# How far the rate band moves when one condition changes

**Question.** A vehicle stability gyroscope in silicon runs open loop, with its sense resonance 400 Hz above its drive resonance. The yaw rate oscillates, and a demodulator of fixed phase reads the sense motion. I change one condition at a time: the split, the rate frequency, a small sag of the split, the order of the two resonances, the drive frequency, and the damping. Which way does the response move, and by how much? For each change I first write down what I expect from the gain formula, then calculate.

## Baseline: the gain formula

**Model.** The proof mass moves by $x$ along the drive axis and by $y$ along the sense axis, and the chip turns about its normal at the rate $\Omega(t)$. In the frame of the chip, the inertial acceleration along $y$ is $\ddot y+2\Omega\dot x+\dot\Omega x-\Omega^2y$. I keep terms linear in $\Omega$, leave out damping and elastic coupling between the axes, and let the drive loop hold $x=X\cos\omega t$. Then

$$\ddot y+\omega_s^2y=-2\Omega\dot x-\dot\Omega x .$$

The split is $D=\omega_s-\omega$, and the rate is $\Omega=\Omega_0\cos at$ with $0<a<|D|$. Symbols are angular frequencies; values in Hz are these divided by $2\pi$, which leaves every ratio unchanged.

**Sidebands.** The right-hand side is

$$\Omega_0X\left[\left(\omega+\tfrac a2\right)\sin(\omega+a)t+\left(\omega-\tfrac a2\right)\sin(\omega-a)t\right].$$

Each component drives the sense mode at its own frequency. The forced motion, which is what remains after the transients have died out in the limit of small damping, is $y=Y_+\sin(\omega+a)t+Y_-\sin(\omega-a)t$ with

$$Y_\pm=\Omega_0X\,\frac{\omega\pm a/2}{\omega_s^2-(\omega\pm a)^2}.$$

**Demodulation.** I expand the sines:

$$y=(Y_++Y_-)\cos at\,\sin\omega t+(Y_+-Y_-)\sin at\,\cos\omega t .$$

The demodulator multiplies by $2\sin\omega t$ and removes the components near $2\omega$. Its filter is taken to pass the frequency $a$ unchanged. The output is therefore $S\cos at$ with $S=Y_++Y_-$. At $a\to0$ this becomes

$$S_0=\frac{2\omega\,\Omega_0X}{D(2\omega+D)} .$$

Putting the two sidebands over a common denominator gives the relative gain

$$G=\frac{S}{S_0}=\frac{1}{\left(1-\dfrac{a^2}{D^2}\right)\left(1-\dfrac{a^2}{(2\omega+D)^2}\right)} .$$

For $a,|D|\ll\omega$ the second bracket tends to 1, which leaves

$$G=\frac{1}{1-(a/D)^2},\qquad S_0=\frac{\Omega_0X}{D}.$$

**Band edge.** I define the edge $a_3$ as the lowest rate frequency at which $G$ has risen to $\sqrt2$, a rise of 3.01 dB. From $1-(a_3/D)^2=1/\sqrt2$,

$$a_3=|D|\sqrt{1-\tfrac1{\sqrt2}} ,$$

so the edge lies at 0.541 of the split.

**Numbers.** I assume a drive frequency of 15000 Hz and a drive amplitude $X$ of 5000 nm; the rate amplitude is 1 rad/s. The edge is at 216.5 Hz, and the slow-rate output $S_0$ is 1.96 nm. At the edge the second bracket raises the gain by a fraction of 5.1 × 10⁻⁵, so I use the one-bracket formula for the edge unless I say otherwise.

## Change 1: a wider split

The sense resonance is raised until the split is 500 Hz. The drive stays as it was.

**Reasoning.** The gain depends on $a$ through $a/D$. Widening the split stretches the whole curve along the frequency axis, so the edge must rise by the factor 5/4. The slow-rate output goes as $1/D$ and must fall to about 4/5. I gain band and lose signal in the same proportion: $a_3S_0$ contains no $D$ at leading order.

**Calculation.** The edge moves from 216.5 Hz to 270.6 Hz. The slow-rate output drops from 1.96 nm to 1.57 nm, a change of −20.3 %. The small excess over one fifth comes from the factor $2\omega+D$ in $S_0$, which also grows with the split.

Inside the band the response becomes flatter. At a rate frequency of 200 Hz, the relative gain falls from 1.333 to 1.190.

## Change 2: a faster rate signal

The split returns to 400 Hz. The rate frequency doubles from 50 Hz to 100 Hz at constant rate amplitude.

**Reasoning.** With $r=a/D$, the excess of the gain over 1 is

$$G-1=\frac{r^2}{1-r^2}.$$

The numerator quadruples when $r$ doubles, while the denominator shrinks. The output must rise, and its excess must grow by somewhat more than a factor of 4.

**Calculation.** The ratio of the excesses is

$$\frac{G(2r)-1}{G(r)-1}=\frac{4(1-r^2)}{1-4r^2}.$$

The excess is 1.59 % at 50 Hz and 6.67 % at 100 Hz, a ratio of 4.20. Expressed as a change of the output itself, doubling the rate frequency raises it by 5 %.

## Change 3: a small sag of the split

The sense resonance sags, and the split falls from 400 Hz to 380 Hz. I ask for the change of the complete output $S$, including its slow-rate scale.

**Reasoning.** At leading order the output is

$$S=\frac{\Omega_0X\,D}{D^2-a^2}=\frac{\Omega_0X}{2}\left[\frac1{D-a}+\frac1{D+a}\right].$$

A smaller split brings the resonance nearer to both sidebands, so the output must rise. The upper sideband has the shorter distance $D-a$ and feels the same shift more strongly. A fast rate signal must therefore suffer a larger scale error than a slow one.

The logarithmic derivative gives the size:

$$\frac{d\ln S}{d\ln D}=-\frac{1+r^2}{1-r^2},\qquad r=\frac aD .$$

It is $-1$ for a slow rate and grows in magnitude with $r$. At the band edge, where $r^2=1-1/\sqrt2$, it equals $-(2\sqrt2-1)$, or −1.83. Both terms of $S$ are convex in $D$ for $D>a$, so this tangent must underestimate the rise for a finite sag.

**Calculation.** The estimate multiplies the derivative by the fractional sag of 5 %. The calculated values use the full sideband sum $Y_++Y_-$.

| Rate frequency (Hz) | Estimated rise of output (%) | Calculated rise (%) |
|---|---|---|
| near 0 | 5 | 5.33 |
| 100 | 5.67 | 6.10 |
| 200 | 8.33 | 9.27 |

The sign and the ordering agree with the reasoning, and each estimate lies below its calculated value. A correction factor found at constant rate would remove the first row's error from all three rows and leave a remainder of 3.74 % at 200 Hz. That remainder is the change of $G$ alone.

## Change 4: the sense resonance below the drive

The split keeps its magnitude of 400 Hz, but the sense resonance now sits below the drive, so $D$ is negative.

**Reasoning.** The one-bracket gain contains $D^2$, so the edge must stay where it is. The sidebands exchange roles: the lower one now approaches the resonance, and the sum does not care which one does. The slow-rate output is odd in $D$ at leading order, so it must change sign. Driven above its resonance, the sense mode moves in antiphase to the force.

The full $S_0$ contains $2\omega+D$, which becomes smaller. The magnitude of the output must therefore rise slightly, by about $|D|/\omega$.

**Calculation.** The slow-rate output goes from 1.96 nm to −2.02 nm. Its magnitude rises by 2.70 %, against the estimate $|D|/\omega$ of 2.67 %.

For the edge I now keep both brackets. With $q=D^2/(2\omega+D)^2$ and $c=1-1/\sqrt2$, the condition $G=\sqrt2$ reads $(1-r^2)(1-qr^2)=1-c$, and its smaller root is

$$r^2=\frac{2c}{1+q+\sqrt{(1+q)^2-4qc}} .$$

Between the two placements the edge shifts by a fraction of −3.4 × 10⁻⁶. Reversing the order of the resonances thus needs a reversed output sign, and the band stays the same to within this fraction.

## Change 5: a higher drive frequency at the same split

Both resonances move up together: the drive goes from 15000 Hz to 20000 Hz, while the split stays at 400 Hz and the amplitude $X$ is held.

**Reasoning.** It is tempting to expect more signal, because the Coriolis force grows with the drive velocity $\omega X$. But the sense mode responds through $1/(\omega_s^2-\omega^2)=1/[D(2\omega+D)]$, which falls almost as $1/\omega$. The two factors cancel at leading order, so I expect almost no change in output and almost none in the edge.

What is left is the factor $2\omega/(2\omega+D)$ in $S_0$. It moves closer to 1 from below, so the output must rise slightly. The second bracket of $G$ also moves closer to 1 and adds less gain, so the edge must move up slightly.

**Calculation.** The slow-rate output rises by 0.33 %. The two-bracket root puts the edge higher by a fraction of 2.7 × 10⁻⁵. Both signs are as expected. The band is set by the split, and raising both resonances together does not widen it appreciably: the drive frequency has gone up by 33.3 %.

## Change 6: damping

I return to the baseline and add damping, so that the sense equation gains a term $2g\dot y$. The amplitude decay rate $g$ corresponds to 40 Hz, and the demodulator keeps its reference $\sin\omega t$.

**The damped gain.** A force component at frequency $\nu$ is now multiplied by $1/(\omega_s^2-\nu^2+2ig\nu)$, for the time factor $e^{i\nu t}$. With $a,|D|,g\ll\omega$, the two sidebands carry the factors $1/[2\omega(D\mp a+ig)]$. In the $\sin\omega t$ channel the lower sideband enters as its complex conjugate, so the complex output amplitude is

$$S_g=\frac{\Omega_0X}{2}\left[\frac1{D-a+ig}+\frac1{D+a-ig}\right]=\frac{\Omega_0X\,D}{D^2-(a-ig)^2}.$$

Damping thus replaces $a$ by $a-ig$. Relative to the damped slow-rate output, and with $s=D^2+g^2$,

$$\frac1{|G_g|^2}=\left(1-\frac{a^2}{s}\right)^2+\frac{4g^2a^2}{s^2}.$$

**Reasoning.** For $0<a<|D|$, adding damping enlarges the first term, because $s$ grows, and adds a positive second term. The relative gain must fall at every such $a$. It then takes a higher rate frequency to reach $\sqrt2$, so the edge must move up.

The magnitude contains $g^2$ and no term linear in $g$. With $g/D$ equal to 0.100, I expect a shift on the scale of $(g/D)^2$, which is 1 %.

**Calculation.** Setting $|G_g|=\sqrt2$ and writing $\gamma=g/D$ gives a quadratic equation for $a^2$. Its smaller root is

$$\frac{a_3^2}{D^2}=1-\gamma^2-\sqrt{(1-\gamma^2)^2-\tfrac12(1+\gamma^2)^2} .$$

Expanding for small $\gamma$, I find the fractional shift of the edge to be $(\sqrt2+\tfrac12)\gamma^2$, or 1.91 %. The complete root moves the edge from 216.5 Hz to 220.7 Hz, a rise of 1.95 %. The slow-rate output falls by the factor $1/(1+\gamma^2)$, a change of −0.990 %.

**Where the edge disappears.** For $g<|D|$ the gain peaks at $a^2=D^2-g^2$ with the height

$$|G_g|_{\max}=\frac{D^2+g^2}{2g|D|}.$$

This equals $\sqrt2$ at $g=(\sqrt2-1)|D|$, here 166 Hz. With more damping than that, the gain never rises to $\sqrt2$, and the band edge as defined above no longer exists.

The peak of the relative gain sinks as the damping grows, and at the limiting decay rate of 166 Hz it only just touches the line at $\sqrt2$. The curves show $|G_g|$ against the rate frequency for four decay rates, with the split held at 400 Hz. The two more weakly damped curves cross the line on their way up, which marks their band edges, while the most strongly damped one stays below it throughout.

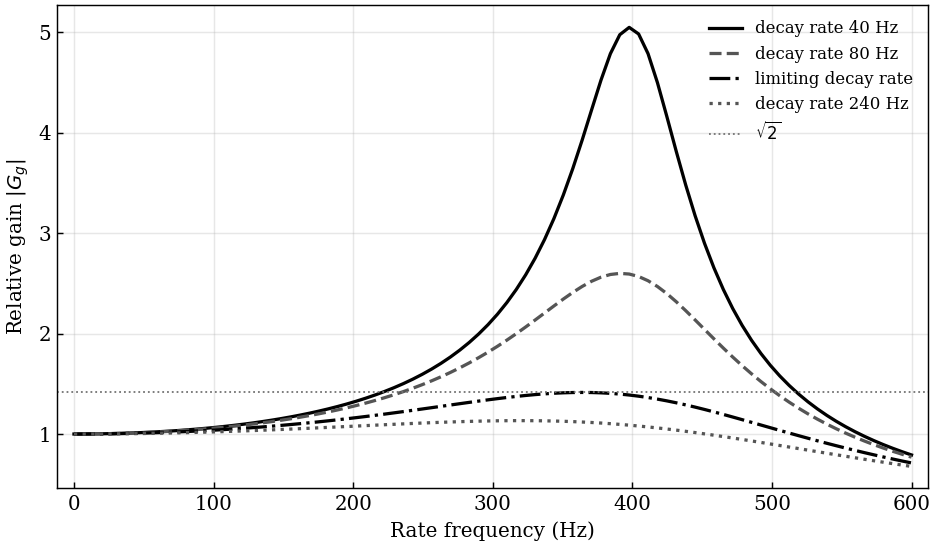

## The changes side by side

The edges follow from the one-bracket formula, or from the damped root in the last row. The outputs are slow-rate values for the same rate amplitude.

| Condition | Edge (Hz) | Output (nm) |
|---|---|---|
| Baseline | 216.5 | 1.96 |
| Split 500 Hz | 270.6 | 1.57 |
| Split 380 Hz | 205.7 | 2.07 |
| Sense below drive | 216.5 | -2.02 |
| Drive at 20000 Hz | 216.5 | 1.97 |
| Decay rate 40 Hz | 220.7 | 1.94 |

Of these changes, those in the magnitude of the split move the edge in direct proportion. Reversing its sign or shifting both resonances leaves the edge in place at leading order, and damping enters at second order.